# Perfect screening in a charged Bose fluid: five changes and their effects

## The question

Spinless bosons of charge $-e$, mass $m$ and number density $n$ move at zero temperature through a medium of permittivity $\varepsilon$. A rigid, uniform positive background keeps the system neutral. This is a model of a doped semiconductor with the Pauli principle switched off; the last change below switches it on.

We measure lengths in the effective Bohr radius $a^*=4\pi\varepsilon\hbar^2/(me^2)$ and energies in the effective hartree $\mathrm{Ha}^*=\hbar^2/(ma^{*2})=2\,\mathrm{Ry}^*$, with $\hbar=1$. The pair potential is then $v=1/r$, and the density parameter $r_s$ is defined by $n=3/(4\pi r_s^3)$.

The reference state has $r_s$ = 1. For laboratory units we assume a mass of 0.2 electron masses and a relative permittivity of 12, so all numbers below belong to this model. They give $a^*$ = 3.18 nm, $\mathrm{Ha}^*$ = 37.8 meV and $n$ = 7.46 × 10¹⁸ cm⁻³.

Each particle repels its neighbours and therefore sits in a hole in the density. How do this hole and the energy respond to each of the following changes?

1. The density is doubled.
2. The mass is doubled.
3. The permittivity is doubled.
4. The interaction is given a finite range.
5. The bosons are replaced by fermions.

## The energy as a functional of the hole

The pair distribution $g(r)$ is the density at distance $r$ from a particle, divided by $n$. Our Fourier transforms include a factor of density:

$$\tilde f(k)=n\int f(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r,\qquad \int_k\equiv\int\frac{d^3k}{(2\pi)^3n}.$$

The structure factor $S(k)$ is one plus the transform of $g-1$, and $t=k^2/2$ is the free-particle energy.

Take the Jastrow wavefunction $\Psi=\exp[\tfrac12\sum_{i<j}u(r_{ij})]$ in a large periodic box. Averaging the two equivalent kinetic-energy densities $\tfrac12|\nabla\Psi|^2$ and $-\tfrac12\Psi\nabla^2\Psi$ gives $-\tfrac14\Psi^2\nabla^2\ln\Psi$. The energy per particle then takes the Jackson–Feenberg form

$$E=\frac n2\int(g-1)\,v\,d^3r-\frac n8\int(g-1)\,\nabla^2u\,d^3r. \tag{1}$$

The background supplies the $-1$ in the first term. In the second term it adds nothing, because $\nabla^2u$ integrates to zero over the box.

To link $u$ and $g$ we adopt the hypernetted-chain (HNC) closure, with elementary diagrams omitted:

$$u=\ln g-\mathcal N,\qquad \tilde{\mathcal N}=\frac{(S-1)^2}{S}.$$

Insert this in (1). Integrating the $\ln g$ term by parts and applying Parseval's theorem to the $\mathcal N$ term gives

$$E=\frac n2\int(g-1)\,v\,d^3r+\frac n2\int|\nabla\sqrt g|^2\,d^3r-\frac14\int_k t\,\frac{(S-1)^3}{S}. \tag{2}$$

The first term is the potential energy, and the other two make up the kinetic energy.

## The Euler–Lagrange equation

Since the closure gives $u$ in terms of $g$, we optimise $u$ by varying $g$. The second term of (2) changes by $-\tfrac n2\int\delta g\,(\nabla^2\sqrt g)/\sqrt g\;d^3r$. In the third term, the derivative of $(S-1)^3/S$ is $(S-1)^2(2S+1)/S^2$. Setting the total variation to zero yields

$$\left[-\nabla^2+v+w\right]\sqrt g=0,\qquad \tilde w=-\frac t2\,\frac{(S-1)^2(2S+1)}{S^2}. \tag{3}$$

This is a zero-energy Schrödinger equation for a pair, in which the other particles act through the induced potential $w$.

Multiply (3) by $\sqrt g$ and use $\sqrt g\,\nabla^2\sqrt g=\tfrac12\nabla^2g-|\nabla\sqrt g|^2$. The result is $-\tfrac12\nabla^2g+V_{\rm ph}+w=0$, with the particle–hole potential

$$V_{\rm ph}=v+(g-1)(v+w)+|\nabla\sqrt g|^2. \tag{4}$$

Its Fourier transform reads $t(S-1)+\tilde V_{\rm ph}+\tilde w=0$. Substituting $\tilde w$ from (3) and solving for $S$ gives

$$S=\left[1+\frac{2\tilde V_{\rm ph}}{t}\right]^{-1/2}. \tag{5}$$

## Perfect screening

The Coulomb potential has $\tilde v=\omega_p^2/k^2$, where $\omega_p=\sqrt{4\pi n}$ is the plasma frequency. Suppose the hole decays fast enough for $V_{\rm ph}-v$ in (4) to be integrable. Its transform then tends to a constant $C$ at small $k$, and $\tilde v$ dominates (5):

$$S\to\frac{k^2}{2\omega_p}=\frac{k^2}{k_0^2},\qquad k_0=\sqrt{2\omega_p}. \tag{6}$$

Two consequences follow. First, $S(0)=0$ means

$$n\int(g-1)\,d^3r=-1.$$

The hole lacks one particle, and the background it uncovers cancels the charge at its centre.

Second, inserting (6) in (3) gives $\tilde w\to-t/(2S^2)=-\omega_p^2/k^2=-\tilde v$. The sum

$$\tilde v+\tilde w=t(1-S)-(\tilde V_{\rm ph}-\tilde v)\to-C$$

stays finite, so the induced potential cancels the $1/r$ tail. Both consequences hold at any density, mass and permittivity for which the premise on the decay is met.

## A scaling law for the predictions

For a weak hole, $|g-1|\ll1$, replace $|\nabla\sqrt g|^2$ by $|\nabla g|^2/4$. Equation (2) becomes

$$E=\int_k\left[\frac{\tilde v}{2}(S-1)+\frac t4\,\frac{(S-1)^2}{S}\right].$$

Its minimum is (5) with $\tilde V_{\rm ph}=\tilde v$, that is, $S=x^2/\sqrt{1+x^4}$ with $x=k/k_0$. There the integrand equals $-\tfrac t4(1/S-1)^2$, and

$$E_0=-\frac{k_0}{\pi}\int_0^\infty\left(\sqrt{1+x^4}-x^2\right)^2dx=-\frac{4\,\Gamma(3/4)^2}{5\pi^{3/2}}\,k_0. \tag{7}$$

With $k_0=12^{1/4}r_s^{-3/4}$ this is Foldy's limit, $E_0$ = −0.803 $r_s^{-3/4}\,\mathrm{Ry}^*$.

The width of the hole is proportional to $1/k_0$. Because the hole lacks one particle, its depth is proportional to $k_0^3/n\propto r_s^{3/4}$, so the weak-hole premise is met as $r_s\to0$.

In laboratory units, $\omega_p^2=ne^2/(\varepsilon m)$, $k_0^2=2m\omega_p/\hbar$ and $E_0\propto-e^2k_0/\varepsilon$. Hence

$$\text{width}\propto\left(\frac{\varepsilon}{nm}\right)^{1/4},\qquad \text{depth}\propto\frac{m^{3/4}}{n^{1/4}\varepsilon^{3/4}},\qquad |E_0|\propto\frac{n^{1/4}m^{1/4}}{\varepsilon^{5/4}}. \tag{8}$$

## A calculation for a hole of finite depth

To check the predictions without the weak-hole premise, we minimise the full functional (2) over Gaussian holes of width $b$ and depth $A<1$ that lack one particle:

$$g=1-Ae^{-r^2/b^2},\qquad S=1-e^{-k^2b^2/4},\qquad A=\frac{1}{\pi^{3/2}nb^3}.$$

Expand $1/g$ and $1/S$ as geometric series and integrate term by term:

$$E=-\frac{1}{\sqrt\pi\,b}+\frac{3}{4b^2}\left[\sum_{j=2}^\infty\frac{A^{j-1}}{j^{5/2}}+A\sum_{j=3}^\infty\frac{1}{j^{5/2}}\right]. \tag{9}$$

This restricted search gives an upper bound on the minimum of (2), and its $g$ need not solve (3).

For the reference state the minimum lies at $b$ = 3.79 nm and $A$ = 0.442. The small-$k$ coefficient of $S$, which is $b^2/4$, is 1.24 times the Euler–Lagrange value in (6). The energy is −0.769 $\mathrm{Ry}^*$, or −14.5 meV, compared with −15.2 meV from Foldy's limit.

Equation (9) also tells us which way the predictions will miss. The weak-hole replacement cuts the first sum off after $j=2$, and the minimum of what remains obeys (8). The terms it drops are positive and gain weight as $A$ grows. A change that deepens the hole should therefore give a smaller ratio of new to old $|E|$ than (8) predicts, and a change that makes it shallower should give a larger one.

## Change 1: double the density

**Reasoning.** The plasma frequency rises by $\sqrt2$, so the hole narrows by the factor $2^{-1/4}$. The uncovered background lies closer to the particle, and $|E|$ grows by $2^{1/4}$. The volume of the hole shrinks by less than the density grows, so a shallower hole suffices to exclude one particle. The energy ratio should thus exceed $2^{1/4}$.

**Calculation.** We double $n$ in the relation between $A$ and $b$ and minimise (9) again. The new state has $r_s$ = 0.794, $b$ = 3.16 nm and $A$ = 0.380. Its energy falls to −17.4 meV.

## Change 2: double the mass

**Reasoning.** At fixed $g$ the kinetic energy is halved, so a sharper hole costs less. Although $\omega_p$ falls, $k_0^2\propto m\omega_p$ rises. Equation (8) gives the same width and energy factors as for doubled density. This time no extra particles fill the smaller volume, so the depth grows by $2^{3/4}$. The energy ratio should fall short of $2^{1/4}$.

**Calculation.** Keeping the units of the reference state, we halve the second term of (9). The new state has $r_s$ = 2 in its own units, with $b$ = 3.31 nm and $A$ = 0.665. Its energy falls to −16.9 meV.

## Change 3: double the permittivity

**Reasoning.** The Coulomb energy of a given hole is halved. The weaker repulsion also lets the hole widen by $2^{1/4}$, so $|E|$ shrinks by $2^{-5/4}$ in all. The wider hole is shallower, and the energy ratio should exceed $2^{-5/4}$.

**Calculation.** Keeping the reference units, we halve the first term of (9). The new state has $r_s$ = 0.500 in its own units, with $b$ = 4.42 nm and $A$ = 0.278. Its energy rises to −6.18 meV.

The table lists ratios of new to reference values, predicted from (8) and calculated from (9).

| Doubled quantity | Energy, predicted | Energy, calculated | Width, predicted | Width, calculated | Depth, predicted | Depth, calculated |
|---|---|---|---|---|---|---|
| Density | 1.189 | 1.195 | 0.841 | 0.834 | 0.841 | 0.861 |
| Mass | 1.189 | 1.165 | 0.841 | 0.873 | 1.682 | 1.506 |
| Permittivity | 0.420 | 0.425 | 1.189 | 1.167 | 0.595 | 0.630 |

All nine effects have the predicted sign, and each energy ratio departs from (8) in the predicted direction.

The pair distribution $g(r)$ of the Gaussian hole that minimises (9) is plotted for the reference state ($r_s$ = 1, $a^*$ = 3.18 nm) and for each doubling, with the other two quantities held fixed. Doubling the density makes the hole narrower and shallower, doubling the mass makes it narrower and deeper, and doubling the permittivity makes it wider and shallower. Each of the four holes lacks exactly one particle.

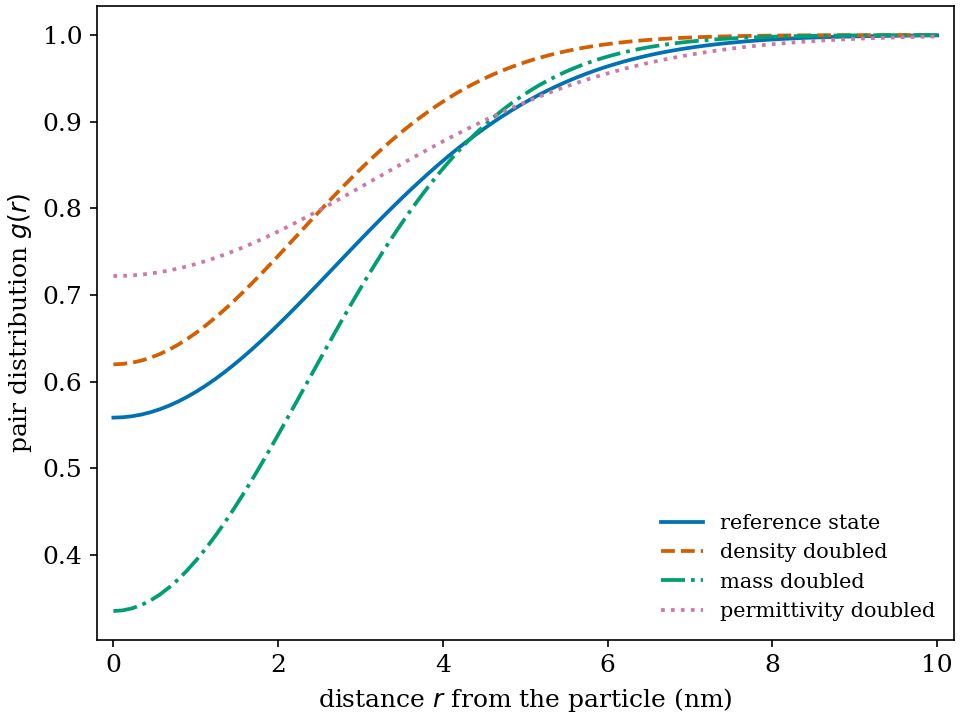

## Change 4: give the interaction a finite range

Replace $v$ by $e^{-\kappa r}/r$, for particles and background alike. We assume $\kappa a^*$ = 0.2, a range of 15.9 nm.

**Reasoning.** Now $\tilde v=\omega_p^2/(k^2+\kappa^2)$ is finite at $k=0$. With $\tilde V_{\rm ph}=\tilde v$, equation (5) gives $S\to\kappa k/(2\omega_p)$. The quadratic law (6) becomes linear, but $S(0)$ still vanishes and the hole still lacks one particle.

Because $E$ is stationary in $g$, its first-order change can be evaluated with the old hole. For $\kappa r\ll1$ the potential changes by the constant $-\kappa$, so

$$\Delta E\approx\frac n2\int(g-1)(-\kappa)\,d^3r=+\frac\kappa2.$$

Perfect screening fixes this shift whatever the shape of the hole: the energy should rise by 3.78 meV. At finite $r$ the potential changes by less than $\kappa$ in magnitude, so for a hole with $g\le1$ this is an overestimate.

**Calculation.** For the Gaussian hole, the new potential adds to (9) the term

$$\frac\kappa2\,e^{y^2}\operatorname{erfc}(y),\qquad y=\frac{\kappa b}{2}.$$

Minimising again gives a rise of 3.32 meV, which is 0.878 of the prediction. The added term decreases with $b$, so the hole widens, by 0.51 percent.

## Change 5: replace the bosons by fermions

Take unpolarised spin-1/2 electrons in one isotropic parabolic band at the reference density. Their Fermi wavenumber is $k_F=(9\pi/4)^{1/3}/r_s$. Without interaction their structure factor is

$$S_0=\frac{3k}{4k_F}-\frac{k^3}{16k_F^3}\quad(k<2k_F),\qquad S_0=1\quad(k\ge2k_F).$$

As a premise we adopt the simplified Fermi-HNC form. It adds to $\tilde V_{\rm ph}$ in (5) the Pauli term $\tfrac t2(S_0^{-2}-1)$, which returns $S=S_0$ when $\tilde V_{\rm ph}$ vanishes:

$$S=\frac{S_0}{\sqrt{1+2S_0^2\tilde V_{\rm ph}/t}},\qquad\text{or}\qquad\frac1{S^2}=\frac1{S_0^2}+\frac{2\tilde V_{\rm ph}}{t}. \tag{10}$$

To compare the statistics with the same interaction, we set $\tilde V_{\rm ph}=\tilde v$ both for the fermion structure factor $S_F$ and for the boson one $S_B$.

**Reasoning.** Since $S_0\le1$, equation (10) gives $S_F\le S_B$. The potential energy per particle,

$$V=\frac12\int_k\tilde v\,(S-1)=\frac1\pi\int_0^\infty(S-1)\,dk,$$

must therefore become more negative.

At small $k$ the Pauli term in $1/S^2$ grows as $k^{-2}$, while the Coulomb term grows as $k^{-4}$. The limit (6) therefore survives, and expanding (10) gives the leading effect of the statistics:

$$1-\frac{S_F}{S_B}\approx\frac{2k_F^2k^2}{9\omega_p^2}.$$

This predicts that $S$ drops by 1.71 percent at $ka^*$ = 0.25 and by 6.82 percent at $ka^*$ = 0.5.

**Calculation.** Equation (10) gives drops of 1.65 and 6.01 percent at these two wavenumbers. Integrating over $k$ lowers the potential energy from −19.0 meV for bosons to −22.0 meV for fermions. The Pauli principle thus reshapes the hole and increases the magnitude of its Coulomb energy by 16 percent, while the hole still lacks one particle and $S$ still tends to $k^2/(2\omega_p)$.